Method of moments for the F band

An F centre is one electron bound at an anion vacancy. Its F band is the absorption from an s-like ground orbital to three p-like orbitals. In the rock-salt structure the vacancy has cubic symmetry O_h, so the p orbitals are degenerate, and vibrations that lower the symmetry split and mix them. This is the Jahn–Teller coupling. We derive the area, the centroid and the variance of the band in circularly polarised light, without solving for the coupled electron–lattice states of the excited level.

1. Premises and conventions

P1. Electronic states. We keep one orbital |s⟩ of symmetry a1g and three real orbitals |x⟩, |y⟩, |z⟩ of symmetry t1u, each with spin 1/2. They are taken at the equilibrium geometry of the ground state and held fixed. The Hamiltonian of the centre does not connect the s level with the p level, or either of them with other orbitals. E₀ is the s–p separation at this geometry, without field and spin–orbit coupling.

P2. Lattice. The vibrations of the crystal with its defect are harmonic and have the same frequencies in both levels. They fall into degenerate sets j of frequency ω_j, with components γ. With ladder operators b and b†,

H_L = Σ_jγ ħω_j (b†_jγ b_jγ + 1/2),   q_jγ = b_jγ + b†_jγ.

The dimensionless coordinates q_jγ are measured from the ground-state equilibrium, so the s level has no term linear in them.

P3. Linear coupling. In the p level the electron feels a real, spin-independent potential V that is linear in the q_jγ. Its strength is arbitrary.

P4. Field and spin–orbit coupling. A magnetic field B points along the cube axis z and enters the Hamiltonian linearly. Angular momenta are in units of ħ. The spin Zeeman energy is g_s μ_B B S_z, with the same g_s in both levels. The p level also has the orbital Zeeman energy Z L_z, where Z = g_orb μ_B B, and the spin–orbit energy λ L·S. The constants g_orb and λ do not depend on the q_jγ. L is an angular momentum 1 on the p orbitals, with L_z|x⟩ = i|y⟩, L_z|y⟩ = −i|x⟩, L_z|z⟩ = 0 and cyclic permutations.

P5. Condon approximation. The electric dipole operator d does not depend on the q_jγ or on spin. By cubic symmetry its elements are ⟨x|d_x|s⟩ = ⟨y|d_y|s⟩ = ⟨z|d_z|s⟩ = D, which we take real, and the mixed elements vanish.

P6. Initial state and light. Before absorption the centre is in the s level, with spin and lattice in thermal equilibrium at temperature T. The centres are identical and independent. The light is weak enough for the golden rule, and the refractive index and local field are constant across the band.

The light travels along +z. Polarisation ± means an electric field proportional to the real part of e_± exp(−iEt/ħ), where E is the photon energy and e_± = (e_x ± i e_y)/√2. Absorption is driven by e_±·d, which by P5 turns |s⟩ into D|±⟩, with

|±⟩ = (|x⟩ ± i|y⟩)/√2,   L_z|±⟩ = ±|±⟩.   (1)

The second relation follows from the action of L_z given in P4.

2. The form of the coupling

By P3, the coefficient of each coordinate in V is a real symmetric 3 × 3 matrix on the p orbitals. Such matrices form a six-dimensional space that transforms as the symmetric square of t1u, which is a1g + eg + t2g. V must be invariant when electron and lattice are rotated together, so a set of modes can couple if it has one of these three symmetries, and the coefficient of any other set is zero. Each symmetry occurs once in the square, so each set j has a single coupling energy v_j:

V = Σ_j v_j Σ_γ q_jγ U_γ.   (2)

In the basis x, y, z we fix the matrices U_γ, and with them the normalisation of v_j, as follows.

a1g: U_a = 1, the unit matrix.

eg: U_θ = diag(−1/2, −1/2, 1) and U_ε = diag(√3/2, −√3/2, 0). Their coordinates transform as 2z² − x² − y² and √3(x² − y²).

t2g: U_yz = |y⟩⟨z| + |z⟩⟨y|, and cyclically U_zx and U_xy. Their coordinates transform as yz, zx and xy.

The a1g modes move the three orbitals together. The eg and t2g modes are the Jahn–Teller modes. Their matrices do not all commute; for example [U_θ, U_yz] = −(3i/2)L_x. When both kinds couple, no fixed choice of orbitals makes V diagonal for all displacements.

We shall need the sums of squares. For eg, U_θ² = diag(1/4, 1/4, 1) and U_ε² = diag(3/4, 3/4, 0). For t2g, U_yz² = |y⟩⟨y| + |z⟩⟨z|, so each orbital appears in two of the three squares. Hence

U_a² = 1,   U_θ² + U_ε² = 1,   U_yz² + U_zx² + U_xy² = 2·1.   (3)

Each sum is a multiple of the unit matrix and has the same expectation value in every orbital state.

3. Hamiltonians and line shape

In the s level the Hamiltonian acts on spin and lattice:

H_s = H_L + g_s μ_B B S_z.

Its eigenstates |α⟩ are labelled by the phonon numbers and the spin projection. They have energies E_α and Boltzmann probabilities p_α, which add up to 1. By P2 and P4 the same operator appears in the p level, where it acts as the identity on the orbitals:

H_p = E₀ + H_s + W,   W = V + Z L_z + λ L·S.   (4)

Call the eigenstates of H_p |β⟩ and their energies E_β. They mix orbital, spin and lattice motion; we make no Born–Oppenheimer separation within the p level. The property we use is that they form a complete set there.

By P5 the light changes the orbital and leaves spin and lattice as they were. It takes the initial state α to D|±, α⟩, the product of the orbital (1) with |α⟩. We define the line shape

f_±(E) = D² Σ_α p_α Σ_β |⟨β|±, α⟩|² δ(E − E_β + E_α).   (5)

The golden rule makes the transition rate proportional to f_±(E) times the squared field. Each transition removes the energy E from the beam, so under P6 the absorption coefficient K_±(E) is a constant times E f_±(E). All moments below are therefore moments of K_±(E)/E. We take them about E₀, integrating over the whole energy axis:

M_n^± = ∫ (E − E₀)ⁿ f_±(E) dE.   (6)

4. Moments as averages over the initial state

Inserting (5) in (6), the delta function replaces E − E₀ by E_β − E_α − E₀:

M_n^± = D² Σ_α p_α Σ_β ⟨±, α|β⟩ (E_β − E_α − E₀)ⁿ ⟨β|±, α⟩.

Since |β⟩ is an eigenstate of H_p, the number E_β may be replaced by the operator H_p. Completeness then removes the sum over β:

M_n^± = D² Σ_α p_α ⟨±, α|(H_p − E_α − E₀)ⁿ|±, α⟩.   (7)

The unknown eigenstates have disappeared. The state |±, α⟩ is an eigenstate of H_s with energy E_α, so (4) gives

(H_p − E_α − E₀)|±, α⟩ = W|±, α⟩.   (8)

For n = 1 we apply (8) once. For n = 2 we apply it to the ket and its adjoint to the bra, which is allowed because both operators are Hermitian. With the notation ⟨X⟩_± = Σ_α p_α ⟨±, α|X|±, α⟩ the result is

M₀^± = D²,   M₁^± = D²⟨W⟩_±,   M₂^± = D²⟨W²⟩_±.   (9)

We have not expanded in powers of W, and we have not assumed that W commutes with H_s. The nuclear kinetic energy is thus fully included. The commutator first appears at n = 3, where the middle factor acts on W|±, α⟩ and gives M₃^± = D²(⟨W³⟩_± + ⟨W[H_s, W]⟩_±).

5. The thermal averages

H_s is a sum of commuting terms for the spin and for each mode. The probabilities p_α therefore factorise, and so does the average of any product of an orbital, a spin and a lattice operator.

The coordinate q = b + b† changes the phonon number N by one and has no diagonal element. Thus ⟨q_jγ⟩ = 0, and the average of a product of two different coordinates vanishes too. The diagonal element of q² is that of b b† + b†b, namely 2N + 1. With w = exp(−ħω/k_BT), the probability of N phonons is (1 − w)w^N and the mean number is w/(1 − w). Therefore

⟨q²⟩ = 1 + 2w/(1 − w) = (1 + w)/(1 − w) = coth(ħω/2k_BT).   (10)

The two spin states have energies ±g_s μ_B B/2. Weighting S_z = ±1/2 with their Boltzmann factors gives

⟨S_z⟩ = −(1/2) tanh(g_s μ_B B/2k_BT).   (11)

This is the spin polarisation of the ground state.

6. Area and first moment

The first of equations (9) states that the area is D² in either polarisation. It does not depend on T, B, λ or any v_j. These quantities redistribute the absorption within the band and conserve its total.

The centroid is Ē_± = E₀ + M₁^±/M₀^± = E₀ + ⟨W⟩_±. We evaluate the three terms of W in turn.

Every term of V contains one coordinate, whose average is zero. So ⟨V⟩_± = 0, whatever the values of the v_j.

By (1), the orbital Zeeman term gives ⟨Z L_z⟩_± = ±Z.

The operators L_x and L_y change the eigenvalue of L_z by one and have no diagonal element in |±⟩. Of the three products in L·S this leaves L_z S_z, so ⟨L·S⟩_± = ±⟨S_z⟩.

Adding the three,

Ē_± = E₀ ± δ,   δ = g_orb μ_B B + λ⟨S_z⟩.   (12)

No vibrational frequency or coupling energy appears. The spin Zeeman energy makes no direct contribution, because it is the same before and after a transition that conserves spin. It acts through the populations in (11).

The circular dichroism f₊ − f₋ therefore has zero area, and its first moment, divided by the band area, is

(1/D²) ∫ E (f₊ − f₋) dE = 2δ = 2g_orb μ_B B − λ tanh(g_s μ_B B/2k_BT).   (13)

At fixed B this is a straight line as a function of the hyperbolic tangent. The intercept gives g_orb and the slope gives λ, with no knowledge of the Jahn–Teller coupling required.

7. Second moment

Write W = V + W_el, with W_el = Z L_z + λ L·S. The cross terms V W_el and W_el V contain one coordinate each and average to zero, so

⟨W²⟩_± = ⟨V²⟩_± + ⟨W_el²⟩_±.

In V², products of different coordinates average to zero. All components of a set share one frequency and hence one value of (10). From (2),

⟨V²⟩_± = Σ_j v_j² coth(ħω_j/2k_BT) ⟨±|Σ_γ U_γ²|±⟩.

Equation (3) now gives ⟨V²⟩_± = σ_a² + σ_e² + σ_t², where

σ_a² = Σ_(j in a1g) v_j² coth(ħω_j/2k_BT),
σ_e² = Σ_(j in eg) v_j² coth(ħω_j/2k_BT),
σ_t² = 2 Σ_(j in t2g) v_j² coth(ħω_j/2k_BT).   (14)

Each degenerate set is counted once. The three symmetries add without interference even though their matrices do not commute, because every product of two different matrices is multiplied by a vanishing lattice average. None of the three sums depends on field or polarisation.

The electronic part is

W_el² = Z² L_z² + Zλ(L_z L·S + L·S L_z) + λ²(L·S)².

The first term averages to Z². In the second, L_z acts on the bra or the ket and gives ±1, which multiplies ⟨L·S⟩_± = ±⟨S_z⟩. Its average is 2Zλ⟨S_z⟩ in both polarisations.

For the third term, let J = L + S, with quantum number J. Then L·S = [J(J + 1) − 2 − 3/4]/2, which is 1/2 for J = 3/2 and −1 for J = 1/2. An operator with these two eigenvalues satisfies (L·S − 1/2)(L·S + 1) = 0, that is, (L·S)² = 1/2 − (L·S)/2. Collecting the terms,

⟨W_el²⟩_± = Z² + 2Zλ⟨S_z⟩ + λ²(1/2 ∓ ⟨S_z⟩/2).

The variance, or second moment about the centroid, is σ_±² = ⟨W²⟩_± − δ². Since δ² = Z² + 2Zλ⟨S_z⟩ + λ²⟨S_z⟩², the terms containing Z cancel:

σ_±² = σ_a² + σ_e² + σ_t² + λ²(1/2 ∓ ⟨S_z⟩/2 − ⟨S_z⟩²).   (15)

At zero field ⟨S_z⟩ = 0, and both polarisations have the variance

σ² = σ_a² + σ_e² + σ_t² + λ²/2.   (16)

The area D² and equations (12), (14) and (15) are the result. Under P1 to P6 they hold for any coupling strength, field and temperature.

Two consequences follow. First, as T → 0 each coth tends to 1, and the vibrational variance stays finite because of zero-point motion. For k_BT ≫ ħω_j the coth tends to 2k_BT/ħω_j, and the vibrational variance grows linearly with T. Second, σ₊² − σ₋² = −λ²⟨S_z⟩. When λ and the spin polarisation are both nonzero, the two bands differ in width and are not shifted copies of one curve.

8. A single line compared with the whole band

The Jahn–Teller coupling drops out of (12) because the sum over β is complete. To see what happens for part of the band, keep one eg pair with constants v and ω, and set all other couplings to zero.

For Z = λ = 0 the Hamiltonian is then diagonal in the orbitals μ = x, y, z. Orbital μ feels the potential v u_μ·q, where q = (q_θ, q_ε). The diagonal elements of U_θ and U_ε give

u_x = (−1/2, √3/2),   u_y = (−1/2, −√3/2),   u_z = (1, 0).

These are unit vectors, and |u_μ − u_ν|² = 3 for μ ≠ ν. For each component u of such a vector we complete the square:

ħω b†b + vu(b + b†) = ħω(b† + vu/ħω)(b + vu/ħω) − v²u²/ħω.

All three orbitals are lowered by the Jahn–Teller energy E_JT = v²/ħω, and their oscillators are centred at q_μ = −2v u_μ/ħω. The lowest vibrational functions are χ_μ ∝ exp(−|q − q_μ|²/4). The Gaussian integral for the overlap of two of them is

R = exp(−|q_μ − q_ν|²/8) = exp(−3E_JT/2ħω).   (17)

L has no diagonal elements in the basis x, y, z. Within the lowest triplet |μ⟩χ_μ every element of L is therefore multiplied by R, the Ham reduction factor.

We take k_BT ≪ ħω, so that the eg pair starts in its vibrational ground state. The zero-phonon line then consists of the transitions from that state to this triplet. The three χ_μ have equal overlaps with the undisplaced ground state, so the light selects the combinations (|x⟩χ_x ± i|y⟩χ_y)/√2. Repeating section 6 with RL in place of L, the centroid of this line shifts by ±Rδ, to first order in Z and λ. Its shift falls exponentially with E_JT, while the centroid of the whole band still shifts by ±δ.

9. Numerical illustration: a model F centre in KCl

We model the centre in rock-salt KCl with one set of modes of each symmetry. All parameters of the centre are assumed, and the results belong to this model. We assume E₀ = 2.3 eV, which lies below the compiled band gap of KCl, 8.7 eV (Aguado 1998). We also assume g_orb = 1, g_s = 2 and λ = −10 meV, and the following modes:

a1g: ħω = 12 meV, v = 50 meV
eg: ħω = 15 meV, v = 30 meV
t2g: ħω = 10 meV, v = 20 meV

In a field B = 5 T the orbital term is Z = 0.289 meV. In the table, ⟨S_z⟩ and δ come from (11) and (12) at this field, the three vibrational variances from (14), and the zero-field width σ from (16).

T (K) | 2 | 77 | 300
⟨S_z⟩ | −0.466 | −0.0218 | −0.00560
λ⟨S_z⟩ (meV) | 4.66 | 0.218 | 0.0560
δ (meV) | 4.95 | 0.507 | 0.345
σ_a² (meV²) | 2500 | 3480 | 10964
σ_e² (meV²) | 900 | 1110 | 3189
σ_t² (meV²) | 800 | 1255 | 4188
σ (meV) | 65.2 | 76.8 | 136

Both λ and ⟨S_z⟩ are negative, so the spin term adds to the orbital term and the + band lies above the − band. The spin term is the larger of the two at 2 K and the smaller at 300 K. Between these temperatures σ grows by a factor of 2.08, while the area stays at D².

The spin term λ⟨S_z⟩ is compared with the orbital term Z in the plot, which shows both and their sum δ against temperature for B = 5 T and λ = −10 meV. The spin term saturates at |λ|/2 = 5.0 meV at low temperature, falls as 1/T for k_BT ≫ g_s μ_B B, and drops below the constant orbital term at 58 K. By (12), none of the curves depends on the vibrational frequencies or couplings.

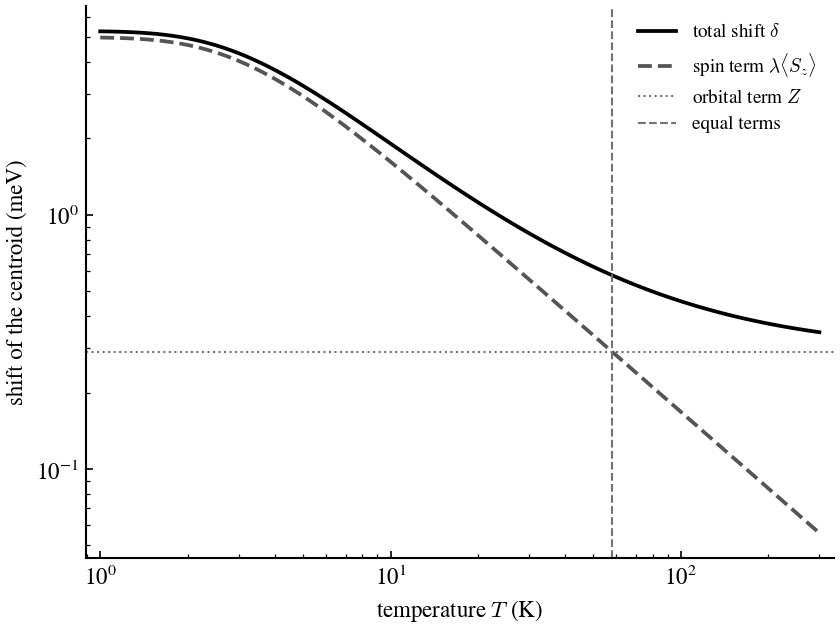

At 2 K the spin–orbit term adds λ²/2 = 50 meV² to the zero-field variance, and in the field the two variances differ by σ₊² − σ₋² = 46.6 meV². The Jahn–Teller modes supply 40% of the vibrational variance. The eg pair taken alone has E_JT = 60 meV and a reduction factor R = 0.0025. No such factor enters the band centroids, which at 2 K are separated by 2δ = 9.91 meV, the same as with all vibrational couplings set to zero.